**Barrier height from current and thickness**

The authors conclude that the fall of tunnelling current with thickness gives the barrier height. The figure alone does not support this. In panel (b), a WKB model of a silicon-dioxide-like layer at 4.7 V supplies both coordinates of each magenta point: the loss per nanometre, from currents at two thicknesses, and the mean electron energy $E$, counted from the emitter Fermi level.

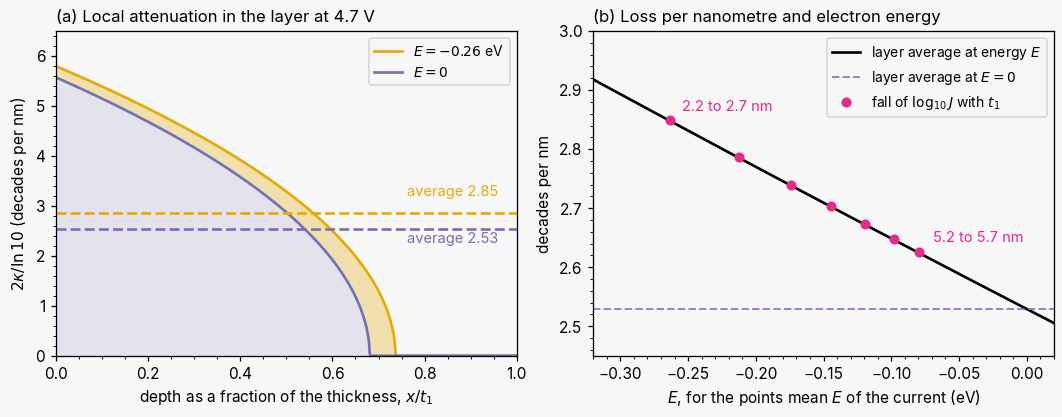

In panel (a) both curves reach zero inside the layer. For such a triangular barrier, the average loss is $a\propto\sqrt{m}\,(\phi-E)^{3/2}$ at fixed voltage, with $m$ the tunnelling mass and $\phi$ the barrier height. One value of $a$ therefore cannot separate $\phi$ from $m$, even if $E$ is known.

The tilt of the row of points can, because the mass cancels:

$$\phi-E=\frac{3a}{2\,|da/dE|}$$

The two labelled end points give a tilt of about 1.22 decades per nm per eV. With $a$ and $E$ read at the third point from the left, $\phi$ comes out near 3.2 eV.

The authors need measured currents, with $E$ for each pair of thicknesses either measured or found by fitting the model to those currents. One pair is enough if $m$ is known independently; otherwise the tilt requires several. Layers thinner than 4.7 nm would carry over 10 MV/cm, where most dielectrics fail; the model ignores breakdown.

Cost: the run behind this needed 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
